# Appendix A. The asymptotic exchange energy density and the GGA incompatibility

Hartree atomic units are used, with lengths in bohr and energies in hartree. The system is finite and spin-unpolarized. Its occupied Kohn–Sham orbitals $\phi_i$ are real, orthonormal, doubly occupied, bounded and exponentially decaying, and its density $n=2\sum_i\phi_i^2$ is positive. The exchange energy and the exchange potential are written as

$$E_x=\int n\,\varepsilon_x\,d^3r,\qquad v_x=\frac{\delta E_x}{\delta n},$$

so that $\varepsilon_x$ is an energy per electron. The symbols $\varepsilon_x$ and $v_x$ refer to the Fock exchange energy of the Kohn–Sham orbitals. The symbols $\varepsilon$ and $v$ refer to a generalized gradient approximation (GGA) for exchange, evaluated on a prescribed density. A prime denotes $d/dr$, and $f_1\simeq f_2$ means that $f_1/f_2\to1$ as the argument tends to infinity.

## Problem 1. The tail of the energy per electron

Adding to $n\varepsilon_x$ a function that integrates to zero leaves $E_x$ unchanged, so a convention, or gauge, is needed. The hole gauge is defined by

$$\varepsilon_x(\mathbf r)=\frac12\int\frac{h_x(\mathbf r,\mathbf r_1)}{|\mathbf r-\mathbf r_1|}\,d^3r_1,\qquad h_x(\mathbf r,\mathbf r_1)=-\frac{\gamma(\mathbf r,\mathbf r_1)^2}{2n(\mathbf r)},\tag{A1}$$

where $\gamma(\mathbf r,\mathbf r_1)=2\sum_i\phi_i(\mathbf r)\phi_i(\mathbf r_1)$ is the density matrix and $h_x$ is the exchange hole. Find $\varepsilon_x$ at large $r$.

**Solution.** Define $\lambda_i(\mathbf r)=\phi_i(\mathbf r)\sqrt{2/n(\mathbf r)}$, so that $\sum_i\lambda_i^2=1$. Then

$$h_x(\mathbf r,\mathbf r_1)=-\Big[\sum_i\lambda_i(\mathbf r)\,\phi_i(\mathbf r_1)\Big]^2 .$$

The bracket is a normalized combination of occupied orbitals. The hole therefore integrates to $-1$ and stays within the region of those orbitals, however far away the reference point $\mathbf r$ lies. Insertion into (A1) gives

$$\varepsilon_x=-\frac12\sum_{ij}\lambda_i\lambda_jV_{ij},\qquad V_{ij}(\mathbf r)=\int\frac{\phi_i(\mathbf r_1)\phi_j(\mathbf r_1)}{|\mathbf r-\mathbf r_1|}\,d^3r_1 .$$

Split the integral for $rV_{ij}$ at $r_1=r/2$. In the inner region the factor $r/|\mathbf r-\mathbf r_1|$ is at most 2 and tends to 1 at fixed $\mathbf r_1$, so dominated convergence gives the overlap $\delta_{ij}$. The outer region contributes an exponentially small amount, because the orbitals decay exponentially and the Coulomb singularity is integrable. Hence $rV_{ij}\to\delta_{ij}$. Since the $\lambda_i$ are bounded and their squares sum to 1,

$$\varepsilon_x\simeq-\frac1{2r}.\tag{A2}$$

## Problem 2. The potential of a two-electron singlet

Find $\varepsilon_x$ and $v_x$ for two electrons in one orbital. Evaluate them, and $E_x$, for the normalized density

$$n(r)=\frac{a^3}{4\pi}\,e^{-ar},\qquad a>0.\tag{A3}$$

**Solution.** With one orbital the hole is $h_x=-n(\mathbf r_1)/2$, independent of the reference point. In terms of the Hartree potential $v_H(\mathbf r)=\int n(\mathbf r_1)\,|\mathbf r-\mathbf r_1|^{-1}d^3r_1$,

$$\varepsilon_x=-\frac14v_H,\qquad E_x=-\frac14\int n\,v_H\,d^3r,\qquad v_x=-\frac12v_H .$$

The factor 2 between $v_x$ and $\varepsilon_x$ arises because $E_x$ is quadratic in $n$. Variations at fixed electron number leave an additive constant in $v_x$ open, and it has been fixed by requiring $v_x\to0$ at infinity. Since $v_H\simeq2/r$,

$$v_x\simeq-\frac1r.\tag{A4}$$

For a spherical density the shell theorem gives

$$v_H=\frac{4\pi}{r}\int_0^r n\,r_1^2\,dr_1+4\pi\int_r^\infty n\,r_1\,dr_1 .$$

Carrying out the integrals with (A3) yields

$$-2r\varepsilon_x=-rv_x=1-\Big(1+\frac{ar}{2}\Big)e^{-ar},\qquad E_x=-\frac{5a}{16}.\tag{A5}$$

On this density Fock exchange satisfies (A2) and (A4) together. A GGA that is to reproduce both limits must therefore do so on an exponential density.

## Problem 3. The enhancement factor required by the energy tail

A GGA for exchange has the form

$$E^{\rm GGA}=\int n\,\varepsilon\,d^3r,\qquad \varepsilon=-\frac{3k_F}{4\pi}F(s),\qquad s=\frac{|\nabla n|}{2k_Fn},\tag{A6}$$

with $k_F=(3\pi^2n)^{1/3}$. The enhancement factor $F$ is taken to be twice continuously differentiable for $s>0$, and $F=1$ is the local density approximation (LDA). Find the condition on $F$ under which $\varepsilon\simeq-1/(2r)$ for $n=n_0e^{-ar}$.

**Solution.** For any spherical density with $n'<0$, introduce

$$q=-\frac{n'}{n},\qquad t=\ln s,\qquad G(t)=\frac{F(s)}{s}.$$

Then $s=q/(2k_F)$, and eliminating $k_F$ from (A6) gives

$$\varepsilon=-\frac{3q}{8\pi}\,G(t).\tag{A7}$$

For the exponential density $q=a$, and

$$s=s_0\,e^{ar/3},\qquad s_0=\frac{a}{2(3\pi^2n_0)^{1/3}}.\tag{A8}$$

The normalization (A3) makes $s_0=(6\pi)^{-1/3}$. The reduced gradient grows without bound, so the tail is governed by $F$ at large $s$. Substituting $r=(3/a)\ln(s/s_0)$ into (A7) gives

$$-2r\varepsilon=\frac{9}{4\pi}\,\frac{F(s)}{s}\,\ln\frac{s}{s_0}.$$

Because $\ln(s/s_0)\simeq\ln s$, the left side tends to 1 if and only if

$$F(s)\simeq\frac{4\pi}{9}\,\frac{s}{\ln s}.\tag{A9}$$

Both $a$ and $n_0$ have dropped out, so one enhancement factor serves for every exponential tail. A bounded $F$ violates (A9): by (A7) and (A8) it gives $\varepsilon=O(e^{-ar/3})$.

## Problem 4. The potential of a GGA

Derive the potential $v$ of (A6) at $r>0$ for a spherical density with $n'<0$. For an exponential density, express $v$ through $\varepsilon(r)$ and its derivatives.

**Solution.** Write the integrand as $e(n,g)=n\varepsilon$ with $g=|\nabla n|$. The Euler–Lagrange expression is

$$v=\frac{\partial e}{\partial n}-\nabla\cdot\Big(\frac{\partial e}{\partial g}\,\frac{\nabla n}{g}\Big)=\frac{\partial e}{\partial n}+\frac1{r^2}\frac{d}{dr}\Big(r^2\frac{\partial e}{\partial g}\Big),$$

where $\nabla n/g=-\hat{\mathbf r}$ has been used. Since $e\propto n^{4/3}F(s)$ and $s\propto g\,n^{-4/3}$,

$$\frac{\partial e}{\partial n}=-\frac{k_F}{\pi}\Big(F-s\frac{dF}{ds}\Big),\qquad \frac{\partial e}{\partial g}=-\frac{3}{8\pi}\frac{dF}{ds}.$$

Let a dot denote $d/dt$. Then $dF/ds=G+\dot G$ and $F-s\,dF/ds=-s\dot G$. With $k_Fs=q/2$ the potential becomes

$$v=\frac{q}{2\pi}\dot G-\frac{3}{4\pi r}\big(G+\dot G\big)-\frac{3t'}{8\pi}\big(\dot G+\ddot G\big),\qquad t'=\frac q3+\frac{q'}{q}.\tag{A10}$$

For the exponential density $q=a$ and $t'=a/3$, so that

$$v=\frac{3a}{8\pi}\dot G-\frac{a}{8\pi}\ddot G-\frac{3}{4\pi r}\big(G+\dot G\big).$$

Now insert $G=-8\pi\varepsilon/(3a)$ from (A7) and $d/dt=(3/a)\,d/dr$:

$$v=\frac{2\varepsilon}{ar}-\frac3a\Big(1-\frac{2}{ar}\Big)\varepsilon'+\frac{3}{a^2}\,\varepsilon''.\tag{A11}$$

The enhancement factor no longer appears. On an exponential density the energy per electron of a GGA determines its potential, and the two cannot be adjusted separately. As a check, the LDA has $\varepsilon\propto e^{-ar/3}$. The two terms in $1/r$ then cancel and (A11) gives $v=4\varepsilon/3$, which is the derivative of an integrand proportional to $n^{4/3}$.

## Problem 5. The Becke 88 functional

(a) Find the potential that belongs to $\varepsilon=-1/(2r)$ on an exponential density.

(b) Find the tails of $\varepsilon$ and $v$ for the Becke 88 enhancement factor

$$F_B(s)=1+\frac{8\pi}{3}\,\frac{\beta c\,s^2}{1+6\beta c\,s\,\operatorname{arsinh}(cs)},\qquad c=2(6\pi^2)^{1/3},\tag{A12}$$

where $\beta>0$ is a parameter.

**Solution.** (a) With $\varepsilon'=1/(2r^2)$ and $\varepsilon''=-1/r^3$, equation (A11) reads

$$v=-\frac{1}{ar^2}-\frac{3}{2ar^2}+\frac{3}{a^2r^3}-\frac{3}{a^2r^3}=-\frac{5}{2ar^2}.\tag{A13}$$

The same leading term results whenever $\varepsilon\simeq-1/(2r)$, $\varepsilon'\simeq1/(2r^2)$ and $r^2\varepsilon''\to0$. The potential falls one power of $r$ faster than (A4), and its coefficient depends on the decay constant of the density.

(b) At large $s$ the parameter $\beta$ cancels from (A12) and $\operatorname{arsinh}(cs)\simeq\ln s$, so $F_B$ satisfies (A9). With $y=cs$, equation (A7) gives

$$\varepsilon_B=-\frac{3a}{8\pi s}-\frac{a}{6\operatorname{arsinh}y+1/(\beta y)}.\tag{A14}$$

At large $y$ one has $\operatorname{arsinh}y=\ln2y+O(y^{-2})$. By (A8), $\ln2y=a(r+r_0)/3$ with $r_0=(3/a)\ln(2cs_0)$. Therefore

$$\varepsilon_B=-\frac{1}{2(r+r_0)}+O(e^{-ar/3}).\tag{A15}$$

For the density (A3), $2cs_0=4\pi^{1/3}$ and $r_0=\ln(64\pi)/a$.

Every term of the remainder carries at least one factor $1/y$. The operator $d/dr=(a/3)\,y\,d/dy$ preserves that order, so (A15) may be differentiated twice. With $\rho=r+r_0$, equation (A11) gives

$$v_B=-\frac{1}{ar\rho}-\frac{3}{2a\rho^2}+\frac{3r_0}{a^2r\rho^3}+O(e^{-ar/3})\simeq-\frac{5}{2ar^2}.\tag{A16}$$

For every $\beta>0$ the Becke 88 functional thus reproduces (A2) and violates (A4).

## Problem 6. The incompatibility for an arbitrary enhancement factor

The result (A13) used conditions on $\varepsilon'$ and $\varepsilon''$.

(a) Show that these do not follow from $\varepsilon\simeq-1/(2r)$.

(b) Prove without them that no GGA of the form (A6) gives both $\varepsilon\simeq-1/(2r)$ and $v\simeq-1/r$ on an exponential density.

**Solution.** (a) By (A7) and (A8), any twice continuously differentiable tail $\varepsilon(r)$ is produced by some $F$. Add $\sin(a^2r^2)/(a^2r^3)$ to $-1/(2r)$. The limit of $r\varepsilon$ is unchanged, but the second derivative in (A11) adds $-12\sin(a^2r^2)/r+O(r^{-2})$ to $v$. Terms of order $1/r$ can therefore occur in the potential, and it remains to be shown that they cannot amount to $-1/r$.

(b) Multiply (A11) by $r$ and collect terms:

$$rv=\frac2a\,\varepsilon-\frac3a\,r\varepsilon'+\frac{3}{a^2}\,(r\varepsilon)''.$$

Average this over $R\le r\le2R$, setting $r=Ru$ and using the weight

$$w(u)=30\,(u-1)^2(2-u)^2,\qquad 1\le u\le2.$$

The weight is non-negative, integrates to 1, and vanishes together with its first derivative at both ends. Define

$$M(R)=\int_1^2w(u)\,Ru\,v(Ru)\,du .$$

In the new variable $r\varepsilon'=u\,\partial_u\varepsilon$ and $(r\varepsilon)''=R^{-1}\partial_u^2(u\varepsilon)$. Integrate the first of these terms by parts once and the second twice. No boundary terms remain, and

$$M(R)=\frac1a\int_1^2\Big[5w+3u\frac{dw}{du}+\frac{3u}{aR}\frac{d^2w}{du^2}\Big]\varepsilon(Ru)\,du.\tag{A17}$$

No derivative of $\varepsilon$ is left. For $aR\ge1$ the magnitude of the bracket is bounded by a constant $K$ independent of $R$, so

$$|M(R)|\le\frac Ka\,\max_{R\le r\le2R}|\varepsilon(r)|.$$

Hence $\varepsilon\to0$ implies $M\to0$. On the other hand, $v\simeq-1/r$ implies $M\to-1$, because the weight is normalized. The two statements contradict each other. An additive constant does not remove the contradiction: if $v=v_\infty-1/r+o(1/r)$ with $v_\infty\ne0$, then $|M|$ grows in proportion to $R$.

Since $\varepsilon\simeq-1/(2r)$ implies $\varepsilon\to0$, the result follows:

> For a spherical exponential density, no GGA of the form (A6) with a twice continuously differentiable enhancement factor gives both $\varepsilon\simeq-1/(2r)$ and $v\simeq-1/r$.

Equation (A17) also shows in what sense (A13) holds without conditions on the derivatives. Insert $\varepsilon(Ru)=-[1+o(1)]/(2Ru)$, where the error is uniform in $u$. The integrals of $dw/du$ and $d^2w/du^2$ vanish, leaving

$$M(R)\simeq-\frac{5}{2aR}\int_1^2\frac{w(u)}{u}\,du .$$

This is the average belonging to $v=-5/(2ar^2)$. Every enhancement factor that obeys (A9) therefore has this inverse-square potential in the weighted mean.

## Problem 7. The opposite choice and the role of the gauge

Find an enhancement factor that gives $v=-1/r$, and determine its energy per electron. Then show that the result of Problem 6 depends on taking the integrand of (A6) as it stands.

**Solution.** For constant $G$, equation (A10) reduces to $v=-3G/(4\pi r)$. The choice $G=4\pi/3$ gives

$$F=\frac{4\pi}{3}\,s,\qquad v=-\frac1r,\qquad \varepsilon=-\frac q2,\tag{A18}$$

for every spherical density with $n'<0$. The integrand is $n\varepsilon=-|\nabla n|/2$. On an exponential density $\varepsilon=-a/2$, which does not tend to zero, in agreement with Problem 6. At large $s$ this enhancement factor exceeds (A9) by the factor $3\ln s$.

Now add to the integrand the divergence of

$$\mathbf J=-\frac n2\Big(1+\frac1{ar}\Big)\hat{\mathbf r},$$

with $a$ held as a fixed constant. For a bounded, exponentially decaying density the flux of $\mathbf J$ vanishes at the origin and at infinity, so neither the energy nor the potential changes. On $n=n_0e^{-ar}$ the energy per electron becomes

$$\tilde\varepsilon=-\frac a2+\frac{\nabla\cdot\mathbf J}{n}=-\frac1{2r}-\frac{1}{2ar^2}.$$

In this gauge both limits hold, but the integrand depends explicitly on position and is no longer of the form (A6). The incompatibility thus concerns the identification of the GGA integrand, a function of $n$ and $|\nabla n|$, with the energy density of the hole gauge.

## Problem 8. The tail of a two-electron ion

A two-electron ion has nuclear charge $Z$ and ionization energy $I$. By the ionization-potential theorem, the Kohn–Sham potential $v_s$ that reproduces the ground-state density and vanishes at infinity has the occupied eigenvalue $-I$. Assume that the correlation potential falls faster than $1/r$, and take the tail in the form $n=Cr^be^{-ar}$.

(a) Determine $a$ and $b$.

(b) Show that the factor $r^b$ does not alter the leading terms of $\varepsilon_B$ and $v_B$.

**Solution.** (a) The nuclear, Hartree and exchange potentials contribute $-Z/r$, $2/r$ and $-1/r$ at large $r$, so $v_s\simeq-(Z-1)/r$. The orbital is $\phi=\sqrt{n/2}\propto r^{b/2}e^{-ar/2}$, and the Kohn–Sham equation requires

$$I+v_s=\frac{\nabla^2\phi}{2\phi}=\frac{a^2}{8}-\frac{a(b+2)}{4r}+\frac{b(b+2)}{8r^2}.$$

Matching the orders $r^0$ and $r^{-1}$ gives

$$a=2\sqrt{2I},\qquad b=\frac{4(Z-1)}{a}-2.\tag{A19}$$

(b) Now $q=a-b/r$, $t=ar/3+O(\ln r)$ and $t'\to a/3$. From (A12),

$$G=\frac{4\pi}{9\,(t+\ln2c)}+O(e^{-t}),$$

and the remainder keeps its order under differentiation, as in Problem 5. It follows that

$$G\simeq\frac{4\pi}{3ar},\qquad \dot G\simeq-\frac{4\pi}{a^2r^2},\qquad \ddot G=O(r^{-3}).$$

Equation (A7) then gives $\varepsilon_B\simeq-1/(2r)$. The three terms of (A10) contribute $-2/(ar^2)$, $-1/(ar^2)$ and $+1/(2ar^2)$, respectively. Their sum is

$$v_B\simeq-\frac{5}{2ar^2}=-\frac{5}{4\sqrt{2I}\;r^2},\tag{A20}$$

independent of $b$ and $C$.

## Problem 9. Application to Li⁺

Model Li⁺ ($Z=$ 3) with an assumed ionization energy $I=$ 2.8 hartree, and use the assumed parameter $\beta=$ 0.0042 in (A12). All numbers below belong to this model.

(a) Find the tail parameters and the leading term of $v_B$.

(b) Represent the ion by the density (A3) with the same $a$, and compare Becke 88 with Fock exchange as a function of $r$.

(c) Find where the asymptotic form (A15) reaches $9/10$ of $-1/(2r)$, and evaluate the potential there.

(d) Compare the exchange energies and the long-range parts of the total potentials.

**Solution.** (a) Equation (A19) gives $a=$ 4.73 bohr$^{-1}$ and $b=$ −0.310. By (A20), $v_B\simeq-B/r^2$ with $B=5/(2a)=$ 0.528 hartree bohr$^2$. The ratio of the two exchange potentials therefore vanishes as $v_B/v_x\simeq B/r$, while $\varepsilon_B/\varepsilon_x\to1$. By Problem 8, these leading terms are unchanged when $b$ is set to zero, as it is in (A3).

(b) For the density (A3), $s_0=$ 0.376 and $r_0=$ 1.12 bohr. In the table, $s$ comes from (A8) and the Fock column from (A5). The Becke 88 columns come from the full expression (A14) and its insertion into (A11).

| $r$ (bohr) | $s$ | $-2r\varepsilon_x=-rv_x$ | $-2r\varepsilon_B$ | $-rv_B$ | $-r^2v_B/B$ |
|---|---|---|---|---|---|
| 1 | 1.82 | 0.970 | 0.878 | 0.434 | 0.822 |
| 2 | 8.81 | 1.000 | 0.830 | 0.240 | 0.909 |
| 4 | 207 | 1.000 | 0.801 | 0.101 | 0.765 |
| 8 | 1.14 × 10⁵ | 1.000 | 0.877 | 0.053 | 0.810 |
| 16 | 3.45 × 10¹⁰ | 1.000 | 0.935 | 0.030 | 0.897 |
| 32 | 3.16 × 10²¹ | 1.000 | 0.966 | 0.016 | 0.946 |
| $\infty$ | $\infty$ | 1 | 1 | 0 | 1 |

The Fock column approaches its limit exponentially. By (A15), the quantity $-2r\varepsilon_B$ approaches the same limit as $r/(r+r_0)$, with a deficit that decays as $r_0/r$. The quantity $-rv_B$, which would have to tend to 1 to satisfy (A4), tends to zero.

The plot below shows these quantities on a logarithmic $r$ axis for the density (A3) with $a=$ 4.73 bohr$^{-1}$ and $\beta=$ 0.0042, scaled so that (A2) and (A4) both correspond to the limit 1. For Fock exchange the energy per electron and the potential share one curve. For Becke 88 they separate: $-2r\varepsilon_B$ joins the asymptotic form $r/(r+r_0)$ and rises slowly toward 1, while $-rv_B$ passes through a maximum and falls toward zero.

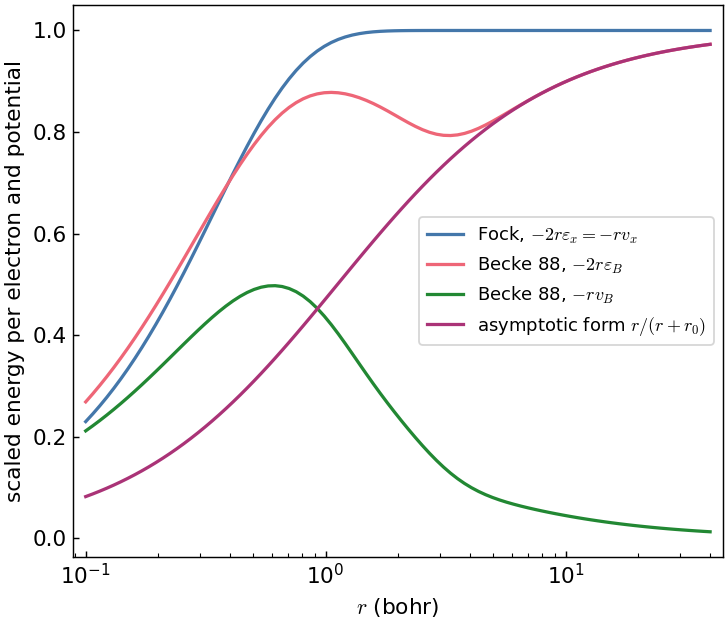

(c) The condition $r/(r+r_0)=9/10$ gives $r_*=9r_0=$ 10.1 bohr. With $L=ar_0=\ln(64\pi)$ and $\rho=10r_0$, the algebraic terms of (A16) give

$$-r_*v_B(r_*)=\frac{47}{200L}-\frac{3}{1000L^2},$$

which equals 0.0442 and does not depend on $I$. At $r=r_*$ the Becke 88 potential is thus 4.4 % of the Fock potential. Integration of (A3) shows that the number of electrons outside this radius is $(2+2x+x^2)e^{-x}$ with $x=9L$, or 4.4 × 10⁻¹⁸.

(d) Equation (A5) gives $E_x=$ −1.479 hartree. Numerical integration of $n\varepsilon_B$ with (A3) and (A14) gives −1.466 hartree, which is smaller in magnitude by 0.88 %. The potentials differ in their leading power of $r$, so the sums of the nuclear, Hartree and exchange potentials have different Coulomb tails:

$$-\frac3r+v_H+v_x\simeq-\frac2r,\qquad -\frac3r+v_H+v_B\simeq-\frac1r .$$

With Fock exchange a distant electron sees the charge 2 of the Li²⁺ ion it leaves behind. With Becke 88 exchange it sees the charge 1 of the whole Li⁺ ion, because $v_B$ does not cancel the electron's own share of the Hartree potential at order $1/r$. The enhancement factor (A18) restores the charge 2, but its energy per electron stays at $-a/2=$ −2.37 hartree instead of following $-1/(2r)$. By Problem 6, no enhancement factor in (A6) gives both tails for this model of Li⁺.